# Subthreshold swing and its thermal floor

The subthreshold swing $S$ is the change of gate voltage that changes the drain current of a transistor by one decade, taken as a local slope at fixed drain voltage:

$$S=\frac{\partial V_{GS}}{\partial\log_{10}I_D}.$$

For a long-channel transistor in weak inversion,

$$S\simeq \ln(10)\,\phi_t\left(1+\frac{C_d+C_{it}}{C_{ox}}\right),\qquad \phi_t=\frac{kT}{q},$$

and $S$ stays above the thermal floor $\ln(10)\,\phi_t$. The derivation below also gives the factor that turns the approximate sign into an equality within the model.

## Conventions and premises

The device is an n-channel transistor on uniformly doped p-type silicon, with source and bulk connected. The coordinate $x$ runs from the oxide interface into the silicon, and $y$ runs along the channel from source ($y=0$) to drain ($y=L$). The channel width is $Z$. The elementary charge $q$ is positive. All charges $Q$ and capacitances $C$ are per unit area. The potential $\psi$ is zero in the neutral bulk, and its value at the interface is the surface potential $\psi_s>0$.

1. **Long channel.** At each $y$ the potential follows from the one-dimensional Poisson equation in $x$.
2. **Depletion layer.** For $0<x<W$ the charge density is $-qN_A$, with all acceptors ionised. For $x>W$ the silicon is neutral.
3. **Weak inversion.** The electron charge is left out of the charge balance. Step 6 states the condition for this.
4. **Boltzmann electrons.** The electron density is $n=n_0\,e^{(\psi-V)/\phi_t}$. Here $n_0$ is a constant at fixed temperature, and $V(y)$ is the electron quasi-Fermi potential, which is independent of $x$. It rises from $0$ at the source to $V_{DS}$ at the drain.
5. **Transport.** The mobility $\mu$ is constant, the current is carried by the electrons in $0<x<W$, and there is no generation, recombination or gate leakage.
6. **Interface traps.** Their occupation follows the common Fermi level of source and bulk, so their charge $Q_{it}$ depends on $\psi_s$ alone.

## Step 1: the depletion layer

Let $\epsilon_s$ be the permittivity of silicon. Poisson's equation in the layer is

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\epsilon_s}.$$

The potential and the field both vanish at $x=W$. Two integrations give

$$\psi(x)=\frac{qN_A}{2\epsilon_s}(W-x)^2=\psi_s\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\epsilon_s\psi_s}{qN_A}}.$$

The depletion charge is therefore

$$Q_d=-qN_AW=-\sqrt{2\epsilon_s qN_A\psi_s}.$$

Its differential capacitance is

$$C_d\equiv-\frac{dQ_d}{d\psi_s}=\sqrt{\frac{\epsilon_s qN_A}{2\psi_s}}=\frac{\epsilon_s}{W}.$$

## Step 2: how the gate moves the surface potential

Let $Q_f$ be a fixed charge at the interface. Overall neutrality requires a gate charge $-(Q_f+Q_{it}+Q_d)$, and the voltage across the oxide is this charge divided by $C_{ox}$. Adding the potential drops from gate to bulk gives

$$V_{GS}=V_0+\psi_s-\frac{Q_d(\psi_s)+Q_{it}(\psi_s)}{C_{ox}}.$$

The constant $V_0$ contains the work-function difference and $-Q_f/C_{ox}$. With $C_{it}\equiv-dQ_{it}/d\psi_s$, differentiation gives

$$\frac{dV_{GS}}{d\psi_s}=1+\frac{C_d+C_{it}}{C_{ox}}\equiv m.$$

This is a capacitive divider: a gate step $\delta V_{GS}$ moves the surface potential by $\delta V_{GS}/m$.

**The trap capacitance.** Let the traps have a constant density $D_{it}$ per area and energy between $E_1$ and $E_2$. These energies are measured from the Fermi level at $\psi_s=0$. A surface potential $\psi_s$ lowers each trap level by $q\psi_s$. With the Fermi function $f(E)=1/(1+e^{E/kT})$,

$$Q_{it}=\text{const}-qD_{it}\int_{E_1}^{E_2}f(E-q\psi_s)\,dE.$$

The derivative of the integrand with respect to $\psi_s$ is $-qf'(E-q\psi_s)$, so

$$C_{it}=q^2D_{it}\left[f(E_1-q\psi_s)-f(E_2-q\psi_s)\right].$$

The bracket is positive because $f$ decreases with energy. It tends to 1 when the trap band extends many $kT$ to both sides of the Fermi level, which gives $C_{it}=q^2D_{it}$. The traps act in parallel with the depletion layer, so their capacitance adds to $C_d$.

## Step 3: the number of electrons in the channel

The electron number per area at a position with quasi-Fermi potential $V$ is

$$N(V)=n_0e^{-V/\phi_t}\int_0^W e^{\psi(x)/\phi_t}\,dx.$$

Define $u=\psi_s/\phi_t$ and substitute $s=\sqrt u\,(1-x/W)$. Then $\psi/\phi_t=s^2$ and $dx=-(W/\sqrt u)\,ds$. The ratio

$$\frac{W}{\sqrt u}=\sqrt{\frac{2\epsilon_s\phi_t}{qN_A}}\equiv\lambda$$

does not depend on the gate voltage. Hence

$$N(V)=n_0\lambda\,e^{-V/\phi_t}\,G(\sqrt u),\qquad G(z)=\int_0^z e^{s^2}ds.$$

The whole dependence on surface potential is now in $G$.

## Step 4: the drain current

The electron current density along $y$ is $-q\mu n\,dV/dy$, which includes drift and diffusion. Counting $I_D$ as positive into the drain and integrating over the cross-section,

$$I_D=q\mu Z\,N(V)\,\frac{dV}{dy}.$$

By premise 5, $I_D$ is the same at every $y$. By Step 2, $\psi_s$ is fixed by $V_{GS}$ and is also the same at every $y$. Integrating from source to drain gives

$$I_DL=q\mu Z\,n_0\lambda\,G(\sqrt u)\int_0^{V_{DS}}e^{-V/\phi_t}dV,$$

and therefore

$$I_D=\frac ZL\,q\mu n_0\lambda\phi_t\left(1-e^{-V_{DS}/\phi_t}\right)G(\sqrt u).$$

At fixed temperature and drain voltage, every factor before $G$ is constant.

## Step 5: the swing

The chain rule gives $dG(\sqrt u)/du=e^u/(2\sqrt u)$. Since $du/d\psi_s=1/\phi_t$,

$$\frac{\partial\ln I_D}{\partial\psi_s}=\frac{1}{\phi_t}\,\frac{e^u}{2\sqrt u\,G(\sqrt u)}=\frac{1}{\phi_t\,r(u)},\qquad r(u)=2\sqrt u\,e^{-u}G(\sqrt u).$$

Because $\log_{10}I_D=\ln I_D/\ln 10$,

$$S=\ln(10)\,\frac{dV_{GS}/d\psi_s}{\partial\ln I_D/\partial\psi_s}.$$

Inserting the two derivatives yields

$$\boxed{S=\ln(10)\,\phi_t\left(1+\frac{C_d+C_{it}}{C_{ox}}\right)r\!\left(\frac{\psi_s}{\phi_t}\right)}$$

The three factors have separate origins. The first is the Boltzmann exponential, the second is the capacitive divider, and $r$ comes from the slowly varying prefactor of that exponential.

### The prefactor correction

**Lower bound.** Consider

$$h(z)=G(z)-\frac{e^{z^2}}{2z},\qquad h'(z)=\frac{e^{z^2}}{2z^2}>0.$$

At $z=1$, $G(1)$ = 1.463 exceeds $e/2$ = 1.359. Thus $h(z)>0$ for all $z\ge1$. Multiplying by $2ze^{-z^2}$ shows that $r(u)>1$ for $u\ge1$.

**Upper bound.** Consider

$$g(z)=e^{z^2}\left(\frac1{2z}+\frac1{2z^3}\right)-G(z),\qquad g'(z)=e^{z^2}\left(\frac1{2z^2}-\frac3{2z^4}\right).$$

The derivative is nonnegative for $z^2\ge3$. At $z=\sqrt3$ the first term of $g$ is 7.731 and $G$ is 7.313, so $g$ is positive there and at all larger $z$. Together the bounds read

$$1<r\!\left(\frac{\psi_s}{\phi_t}\right)<1+\frac{\phi_t}{\psi_s}\qquad(\psi_s\ge3\phi_t).$$

**Leading term.** Compare $h$ with $e^{z^2}/(4z^3)$, which grows without bound. L'Hôpital's rule gives

$$\lim_{z\to\infty}\frac{h(z)}{e^{z^2}/(4z^3)}=\lim_{z\to\infty}\frac{1/(2z^2)}{1/(2z^2)-3/(4z^4)}=1.$$

Since $r-1=2ze^{-z^2}h(z)$ with $z^2=u$, it follows that

$$r(u)=1+\frac{1}{2u}+o\!\left(\frac1u\right).$$

For $\psi_s\gg\phi_t$ the factor $r$ tends to 1, and the approximate formula at the top of the page follows.

### The thermal floor

The capacitances $C_d$ and $C_{ox}$ are positive, and $C_{it}\ge0$. The divider factor is therefore greater than 1. With $r>1$ for $\psi_s\ge\phi_t$,

$$S>\ln(10)\,\frac{kT}{q}.$$

The right-hand side is approached when $(C_d+C_{it})/C_{ox}\to0$ and $\phi_t/\psi_s\to0$. It contains no dimension, doping or permittivity. Within the premises, a thinner oxide can reduce the divider factor towards 1, while the floor itself falls in proportion to the absolute temperature. At 300 K the floor is 59.5 mV per decade.

## Step 6: the condition for weak inversion

Restore the electron charge $Q_i=-qN$ in the charge balance, with $N$ from Step 3:

$$V_{GS}=V_0+\psi_s-\frac{Q_d+Q_{it}+Q_i}{C_{ox}}.$$

Two derivatives show what was left out. From Steps 3 and 5, $-\partial Q_i/\partial\psi_s=qN/(\phi_t r)$. At fixed $V$ this gives

$$\frac{\partial V_{GS}}{\partial\psi_s}=m+\frac{qN}{\phi_t r\,C_{ox}}.$$

At fixed $V_{GS}$, the dependence $N\propto e^{-V/\phi_t}$ makes the surface potential vary along the channel:

$$\frac{\partial\psi_s}{\partial V}=\frac{qN/\phi_t}{mC_{ox}+qN/(\phi_t r)}.$$

Define

$$\eta=\frac{qN/\phi_t}{C_{ox}+C_d+C_{it}}.$$

Because $mC_{ox}=C_{ox}+C_d+C_{it}$ and $r>1$, the relative change of the divider factor is below $\eta$, and so is the slope $\partial\psi_s/\partial V$. Premise 3 therefore means $\eta\ll1$. To leading order $N$ is largest at the source, where $V=0$, so the condition is checked there.

## Numerical illustration: a silicon transistor at 77 K

Take a model transistor at 77 K with acceptor density 10¹⁷ cm$^{-3}$ and a gate oxide 5 nm thick. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). Its use at 77 K is an assumption of the model. The remaining parameters are assumed:

- relative permittivity of the gate oxide: 3.9
- surface potential at the operating point: 1.1 V
- trap density $D_{it}$: 10¹¹ cm$^{-2}$ eV$^{-1}$, in a band wide enough that $C_{it}=q^2D_{it}$
- electron density per area at the source: 10⁸ cm$^{-2}$

**Thermal voltage.** $\phi_t=kT/q$ is 6.64 mV, so the floor $\ln(10)\,\phi_t$ is 15.3 mV per decade.

**Divider.** The depletion width from Step 1 is 119 nm. With $C_d=\epsilon_s/W$ and $C_{ox}$ equal to the oxide permittivity divided by the oxide thickness, $C_d/C_{ox}$ is 0.126. The traps give $C_{it}/C_{ox}$ = 0.0232. The divider factor is $m$ = 1.149.

**Prefactor.** The ratio $u=\psi_s/\phi_t$ is 166, and the integral for $r$ gives 1.0030.

**Weak inversion.** The source value of $\eta$ is 0.0030, which is below one percent.

The swing can be written as a sum of the floor and three additions:

| Contribution | Expression | mV per decade |
|---|---|---|
| Thermal floor | $\ln(10)\,\phi_t$ | 15.278 |
| Depletion layer | $\ln(10)\,\phi_t\,C_d/C_{ox}$ | 1.922 |
| Interface traps | $\ln(10)\,\phi_t\,C_{it}/C_{ox}$ | 0.354 |
| Prefactor | $\ln(10)\,\phi_t\,m(r-1)$ | 0.053 |
| **Swing $S$** | $\ln(10)\,\phi_t\,m\,r$ | **17.608** |

The entries are rounded separately. At this operating point the model transistor needs 17.6 mV of gate voltage per decade of drain current, against a floor of 15.3 mV per decade at the same temperature.

Oxide thickness is varied in the plot of the swing $S$, for the trap density of the example and for ten times that density. The temperature is fixed at 77 K, the acceptor density at 10¹⁷ cm$^{-3}$ and the surface potential at 1.1 V. Both lines fall towards the thermal floor as the oxide becomes thinner, and the higher trap density gives the steeper line.

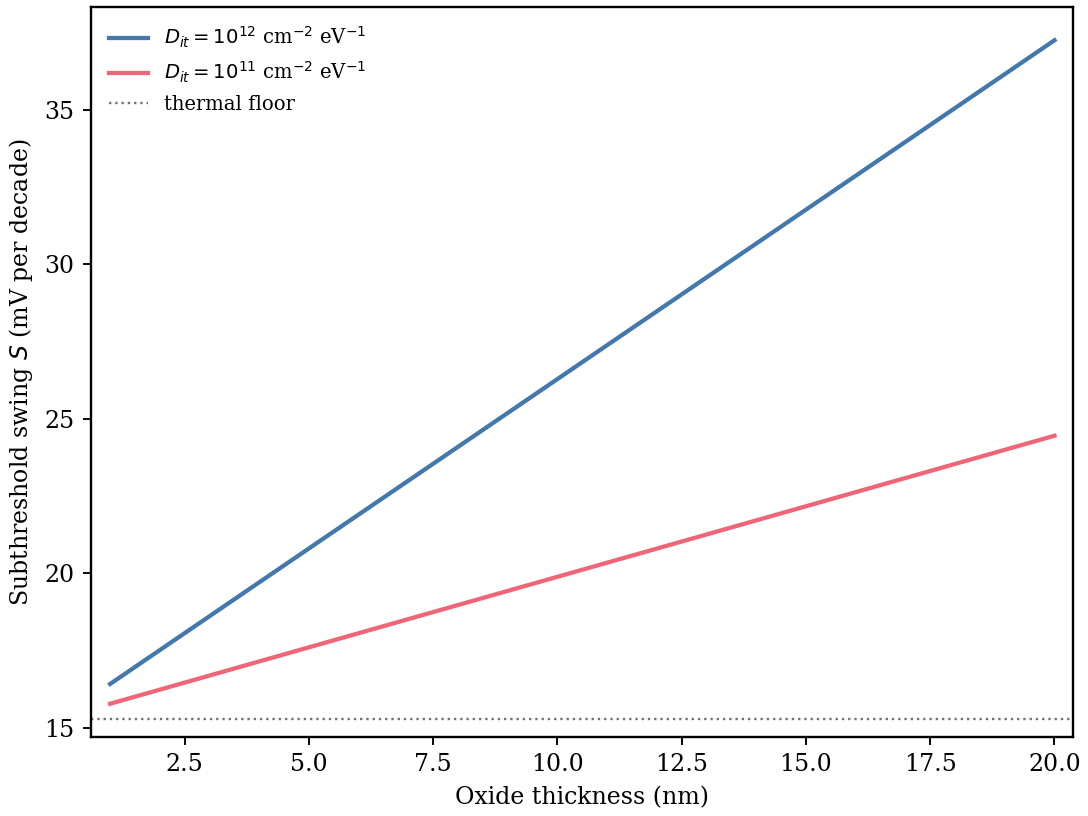

